# Landé factor of the oxygen 2p⁴ ³P₂ level with the anomalous electron moment

## Problem

An oxygen atom in its ground level 2p⁴ ³P₂ is placed in a static magnetic field $B$ along $z$, with $B$ = 0.1 T.

**Conventions.** The operators $\mathbf L$, $\mathbf S$ and $\mathbf J=\mathbf L+\mathbf S$ are in units of $\hbar$. The Bohr magneton $\mu_B$ and the factors $g_L$ and $g_s$ are positive, and the electronic moment is $\boldsymbol\mu=-\mu_B(g_L\mathbf L+g_s\mathbf S)$. Energies are measured from the ³P₂ level at zero field.

**Premises.** LS coupling holds. The nucleus has no spin and infinite mass, so that $g_L=1$. Each electron has the free-electron factor $g_s=2(1+a)$, with the anomaly taken to first order in the fine-structure constant: $a=\alpha/(2\pi)$, the Schwinger term. The Hamiltonian contains the field through $-\boldsymbol\mu\cdot\mathbf B$; its diamagnetic term is left out.

**Data.**

| Quantity | Value |
|---|---|
| Magnetic field $B$ | 0.1 T |
| Fine-structure constant $\alpha$ | 0.00729735 |
| Bohr magneton $\mu_B$ | 5.78838 × 10⁻⁵ eV/T |
| Planck constant $h$ | 4.13567 × 10⁻¹⁵ eV s |
| Interval $\Delta=E(^3P_1)-E(^3P_2)$, assumed for the model | 20 meV |

Find

1. the factor $g_J$ of the level, with and without the anomaly;
2. the first-order energies of the five sublevels and the frequency that corresponds to their spacing;
3. the error in the field if this frequency is converted to a field with the anomaly left out;
4. the second-order change of the sublevel spacings caused by ³P₁, compared with the change caused by the anomaly.

## Solution: results

To first order in $B$ the sublevels have the energies

$$E_M=g_J\mu_B B M,\qquad M=-J,\dots,J,$$

$$g_J=g_L\,\frac{J(J+1)+L(L+1)-S(S+1)}{2J(J+1)}+g_s\,\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .$$

For $g_L=1$ and $g_s=2(1+a)$ this becomes

$$g_J=g_0+2a(g_0-1),$$

where $g_0$ is the value at $a=0$. For ³P₂ it gives $g_0=3/2$ and $g_J=3/2+a$.

1. $g_J$ = 1.50116 with the anomaly, and $g_0$ = 1.50000 without it.
2. The spacing corresponds to 2101.062 MHz, of which the anomaly contributes 1.626 MHz.
3. Leaving out the anomaly makes the inferred field too large by 0.0774 mT.
4. The largest second-order change of a spacing is 0.102 MHz, less than a tenth of the anomaly's contribution.

## Derivation of the factor

**Field operator.** The closed shells 1s² and 2s² have zero total orbital and spin angular momentum. The sum over the electrons therefore reduces to the total $\mathbf L$ and $\mathbf S$ of the 2p⁴ shell:

$$H_B=-\boldsymbol\mu\cdot\mathbf B=\mu_B B\,(g_L L_z+g_s S_z).$$

**Projection on J.** Let $\mathbf V$ be a vector operator and let $J>0$. By the Wigner–Eckart theorem, the matrix elements of $\mathbf V$ within one level are proportional to those of $\mathbf J$:

$$\langle JM|V_i|JM'\rangle=k_V\,\langle JM|J_i|JM'\rangle .$$

The operators $J_i$ do not lead out of the level. In the product $\mathbf V\cdot\mathbf J$ the intermediate states therefore belong to the same level, and

$$\langle JM|\mathbf V\cdot\mathbf J|JM\rangle=k_V\,J(J+1),\qquad k_V=\frac{\langle\mathbf V\cdot\mathbf J\rangle}{J(J+1)} .$$

**The two constants.** Since $\mathbf L$ and $\mathbf S$ commute, squaring $\mathbf S=\mathbf J-\mathbf L$ and $\mathbf L=\mathbf J-\mathbf S$ gives

$$\mathbf L\cdot\mathbf J=\tfrac12(\mathbf J^2+\mathbf L^2-\mathbf S^2),\qquad
\mathbf S\cdot\mathbf J=\tfrac12(\mathbf J^2+\mathbf S^2-\mathbf L^2).$$

In LS coupling the three squares have the values $J(J+1)$, $L(L+1)$ and $S(S+1)$. Hence

$$k_L=\frac{J(J+1)+L(L+1)-S(S+1)}{2J(J+1)},\qquad
k_S=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .$$

Within the level $H_B$ is thus $\mu_B B(g_Lk_L+g_sk_S)J_z$. This operator is diagonal in $M$, so its eigenvalues are the first-order energies stated above, with $g_J=g_Lk_L+g_sk_S$.

**Effect of the anomaly.** The numerators add up to $2J(J+1)$, so $k_L+k_S=1$. With $g_L=1$ and $g_s=2$ one has $g_0=k_L+2k_S=1+k_S$, that is, $k_S=g_0-1$. With $g_s=2(1+a)$,

$$g_J=k_L+2k_S+2ak_S=g_0+2a(g_0-1).$$

The anomaly raises the factor where $g_0>1$ and lowers it where $g_0<1$.

## Numbers for the level

**Part 1.** The symbol ³P₂ means $S=1$, $L=1$, $J=2$. Then

$$k_S=\frac{6+2-2}{12}=\frac12,\qquad k_L=\frac12,\qquad g_0=\frac32,\qquad g_J=\frac32+a .$$

The anomaly is $a=\alpha/(2\pi)$ = 0.00116141, which gives $g_J$ = 1.50116.

**Part 2.** The energy unit is $\mu_B B$ = 5.78838 × 10⁻⁵ eV/T × 0.1 T = 5.78838 × 10⁻⁶ eV. Neighbouring sublevels differ by $g_J\mu_B B$ = 8.68930 × 10⁻⁶ eV. Division by $h$ in eV s gives the frequency

$$\nu=\frac{g_J\mu_B B}{h},$$

which is 2101.062 MHz. With $g_0$ in place of $g_J$ the frequency is 2099.437 MHz. The difference is $a\mu_B B/h$ = 1.626 MHz. The first-order energies are as follows.

| $M$ | $E_M$ (eV) | $E_M/h$ (MHz) |
|---|---|---|
| 2 | 1.73786 × 10⁻⁵ | 4202.125 |
| 1 | 8.68930 × 10⁻⁶ | 2101.062 |
| 0 | 0 | 0 |
| −1 | −8.68930 × 10⁻⁶ | -2101.062 |
| −2 | −1.73786 × 10⁻⁵ | -4202.125 |

**Part 3.** Conversion of $\nu$ with $g_0$ gives the apparent field

$$B'=\frac{h\nu}{g_0\mu_B}=\frac{g_J}{g_0}B=\left(1+\frac{2a}{3}\right)B .$$

The excess $B'-B=2aB/3$ is 0.0774 mT.

## Second-order shifts within the ³P term

**States.** Let $|M_L,M_S)$ denote the product states of the term and $|J,M\rangle$ the coupled states. The state with the largest $M$ is $|2,2\rangle=|1,1)$. Lowering it with $J_-=L_-+S_-$ and normalising gives

$$|2,1\rangle=\frac{|1,0)+|0,1)}{\sqrt2},\qquad
|2,0\rangle=\frac{|1,-1)+2|0,0)+|-1,1)}{\sqrt6}.$$

The state of ³P₁ with $M=1$ is orthogonal to $|2,1\rangle$. It and its lowered partner are

$$|1,1\rangle=\frac{|1,0)-|0,1)}{\sqrt2},\qquad
|1,0\rangle=\frac{|1,-1)-|-1,1)}{\sqrt2}.$$

**Matrix elements.** With $g_L=1$ the field operator is $H_B=\mu_B B[J_z+(g_s-1)S_z]$. The part $J_z$ does not connect different $J$. The part $S_z$ gives

$$\langle1,1|S_z|2,1\rangle=-\frac12,\qquad \langle1,0|S_z|2,0\rangle=-\frac1{\sqrt3}.$$

Reversal of all projections leaves the squares of these elements unchanged, so $M=-1$ has the same square as $M=1$. As a vector operator, $S_z$ does not connect $J=2$ with $J=0$.

**Shifts.** The level ³P₁ lies higher by $\Delta$, so second-order perturbation theory lowers the sublevels of ³P₂. With

$$q=\frac{(g_s-1)^2(\mu_B B)^2}{\Delta},$$

the shifts are $-q/4$ for $M=\pm1$ and $-q/3$ for $M=0$. The states with $M=\pm2$ have no partner of equal $M$ in the term. Since $H_B$ and the spin–orbit coupling both conserve $M$, these two states keep the energies $\pm2g_J\mu_B B$ to all orders in $B$ within the term.

**Part 4.** The spacings, from the highest pair to the lowest, change by $+q/4$, $+q/12$, $-q/12$ and $-q/4$. For the assumed interval of 20 meV these changes are as follows.

| Pair of $M$ | Change of spacing | Change divided by $h$ (MHz) |
|---|---|---|
| 2, 1 | $+q/4$ | 0.102 |
| 1, 0 | $+q/12$ | 0.034 |
| 0, −1 | $-q/12$ | -0.034 |
| −1, −2 | $-q/4$ | -0.102 |

The four changes add up to zero. The mean of the four spacings is therefore $g_J\mu_B B$, and within the ³P term this holds to all orders, because the mean equals $(E_2-E_{-2})/4$.

The anomaly changes each first-order spacing by $a\mu_B B$. The ratio of the largest second-order change to this amount is

$$\frac{q/4}{a\mu_B B}=\frac{(g_s-1)^2\mu_B B}{4a\Delta},$$

which is 0.0626 at 0.1 T. The ratio grows in proportion to $B$ and reaches one, in second order, at

$$B_*=\frac{4a\Delta}{(g_s-1)^2\mu_B},$$

which is 1.60 T for the model's interval. Below $B_*$ the anomaly changes every spacing by more than the coupling to ³P₁ does.

The plot below shows the anomaly's contribution to a spacing and the largest second-order change, both divided by $h$, against the field for $\Delta$ = 20 meV. On the logarithmic axes both are straight lines, and the second-order change, which grows as $B^2$, rises twice as steeply and overtakes the anomaly's contribution at $B_*$.

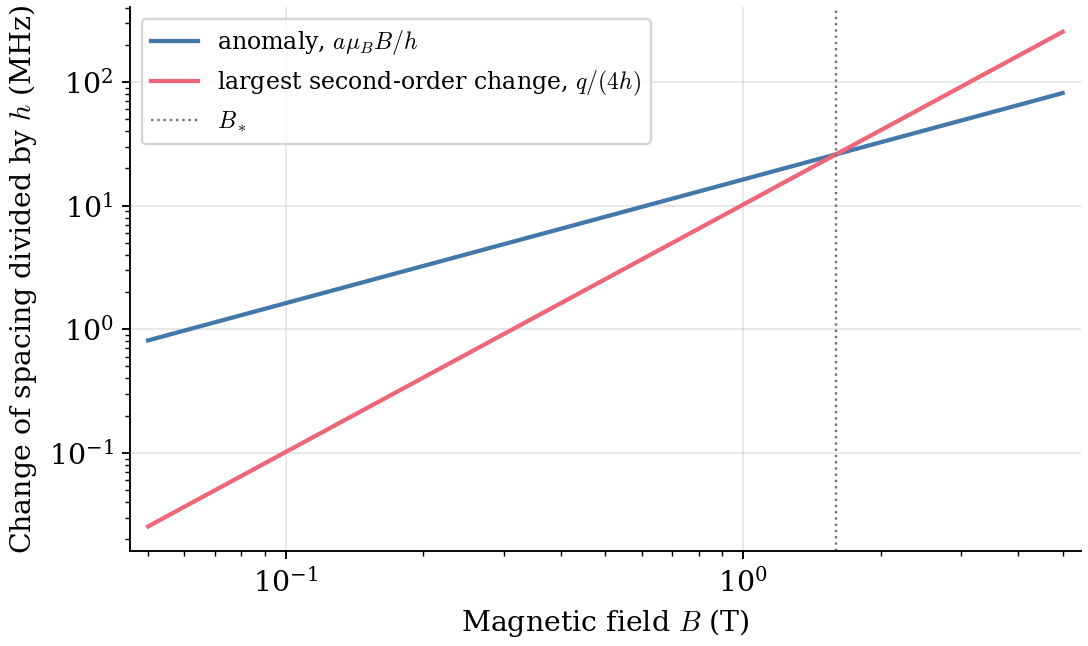

## Check by the state of largest M

The state $|2,2\rangle=|1,1)$ has $L_z=1$ and $S_z=1$. Its energy follows without the projection:

$$E_2=\mu_B B(1+g_s)=\mu_B B(3+2a).$$

Setting this equal to $2g_J\mu_B B$ gives $g_J=3/2+a$, in agreement with part 1.